## How far does a drift in the gas ratio move the composition of a GaAsSb film?

**Question.** I grow GaAs$_{1-x}$Sb$_x$ at 800 to 1000 K under Sb$_2$ and As$_2$. If the pressure ratio $r=p_{\mathrm{Sb_2}}/p_{\mathrm{As_2}}$ drifts to $r'$ at fixed temperature, which way does $x$ move, and how far? Does my set point matter?

**Answer.** Take an unstrained film in equilibrium with an ideal gas of dimers. Model it as a regular solution of GaAs and GaSb, whose mixing free energy per mole of formula units is

$$g=Wx(1-x)+RT\,[x\ln x+(1-x)\ln(1-x)],$$

with $R$ the gas constant. Assume a constant $W$ of 15 kJ/mol; the numbers below belong to this model.

The exchange

$$\mathrm{GaAs}+\tfrac12\mathrm{Sb_2}\rightleftharpoons\mathrm{GaSb}+\tfrac12\mathrm{As_2},$$

with equilibrium constant $K(T)$, sets the activity ratio $a_{\mathrm{GaSb}}/a_{\mathrm{GaAs}}$ equal to the normalised gas ratio $\rho=K\sqrt r$. Since $RT\ln(a_{\mathrm{GaSb}}/a_{\mathrm{GaAs}})=dg/dx$,

$$\ln\rho=\ln\frac{x}{1-x}+w(1-2x),\qquad w=\frac{W}{RT}.\tag{1}$$

Differentiating and inverting gives the susceptibility

$$\chi=\frac{dx}{d\ln\rho}=\frac{x(1-x)}{1-2wx(1-x)}=\frac{RT}{g''(x)}.\tag{2}$$

At fixed temperature $K$ drops out of the change in $\ln\rho$, so to first order

$$\Delta x\approx\tfrac12\chi\ln(r'/r).\tag{3}$$

**Predictions by reasoning**

- *Sign.* Where $g''>0$ the film is locally stable and $\chi>0$: raising $r$ raises $x$.
- *Set point.* Because $1/\chi=1/[x(1-x)]-2w$, the response of a stable film grows toward $x=1/2$, and on cooling at fixed $x$.
- *Size.* At $x=1/2$, $\chi=1/[4(1-T_c/T)]$ above the critical temperature $T_c=W/2R$, here 902 K. At 1000 K this is 10.2 times the ideal-solution value $1/4$.
- *Large drifts.* With $u=2x-1$, (1) becomes $\ln\rho=(2-w)u+\tfrac23u^3+\dots$, and all higher coefficients are positive or zero. Starting from $x=1/2$ above $T_c$, (3) therefore overestimates $|\Delta x|$.

**Calculation**

In each row $r$ initially satisfies (1) at the stated $T$ and $x$. The last column solves (1) again after adding $\tfrac12\ln(r'/r)$ to $\ln\rho$.

| $T$ (K) | Initial $x$ | Change in $r$ | $\chi$ | $\Delta x$ from (3) | $\Delta x$ from (1) |
|---|---|---|---|---|---|
| 1000 | 0.5 | +2% | 2.55 | 0.0253 | 0.0251 |
| 1000 | 0.5 | −2% | 2.55 | -0.0258 | -0.0256 |
| 1000 | 0.5 | +20% | 2.55 | 0.2327 | 0.1660 |
| 920 | 0.5 | +2% | 12.8 | 0.1268 | 0.0847 |
| 1000 | 0.1 | +2% | 0.133 | 0.0013 | 0.0013 |
| 800 | 0.1 | +2% | 0.151 | 0.0015 | 0.0015 |

The signs and trends are as predicted. Cooling from 1000 to 920 K multiplies the shift at $x=1/2$ by 3.4, whereas moving to $x$ = 0.1 at 1000 K divides it by 19.

The full shift from (1) is compared below with the linear estimate (3) as the rise in $r$ grows, starting from $x=1/2$ at 1000 and 920 K with $W$ = 15 kJ/mol. The two agree for small drifts, but (3) overestimates larger ones, and it fails much sooner at 920 K, closer to $T_c$. The lowest curve, for a start at $x$ = 0.1 and 1000 K, shows how much less that set point responds over the whole range.

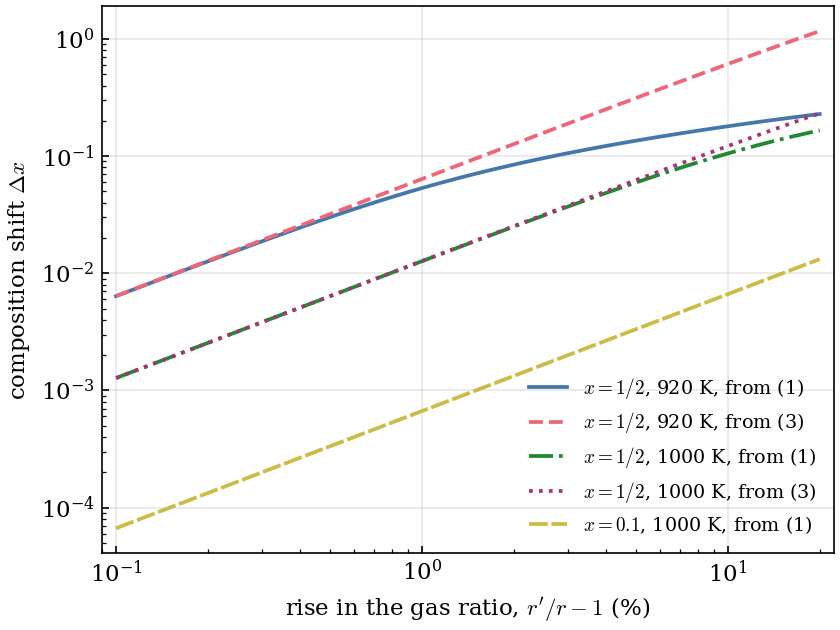

At $T_c$ and $x=1/2$, $\chi$ diverges and the cubic term takes over:

$$\Delta x\approx\tfrac12\left[\tfrac34\ln(r'/r)\right]^{1/3}.$$

A 2% rise then shifts $x$ by about 0.12.

**Below the critical temperature**

Now $\chi$ diverges at the spinodal compositions

$$x_s=\tfrac12\left[1\pm\sqrt{1-T/T_c}\right].$$

At 800 K the As-rich one is 0.332. Because $g$ is symmetric about $x=1/2$, its common tangent is horizontal, so two phases coexist at $\rho=1$. There (1) gives $x$ = 0.222 and 0.778, both with the finite susceptibility 0.783.

As $r$ rises through this point, the equilibrium composition jumps by 0.556, before the spinodal is reached. A film that instead stays on the As-rich branch is metastable. Its response grows without bound as it approaches the spinodal, which it reaches when $r$ is 12.4% above the coexistence value.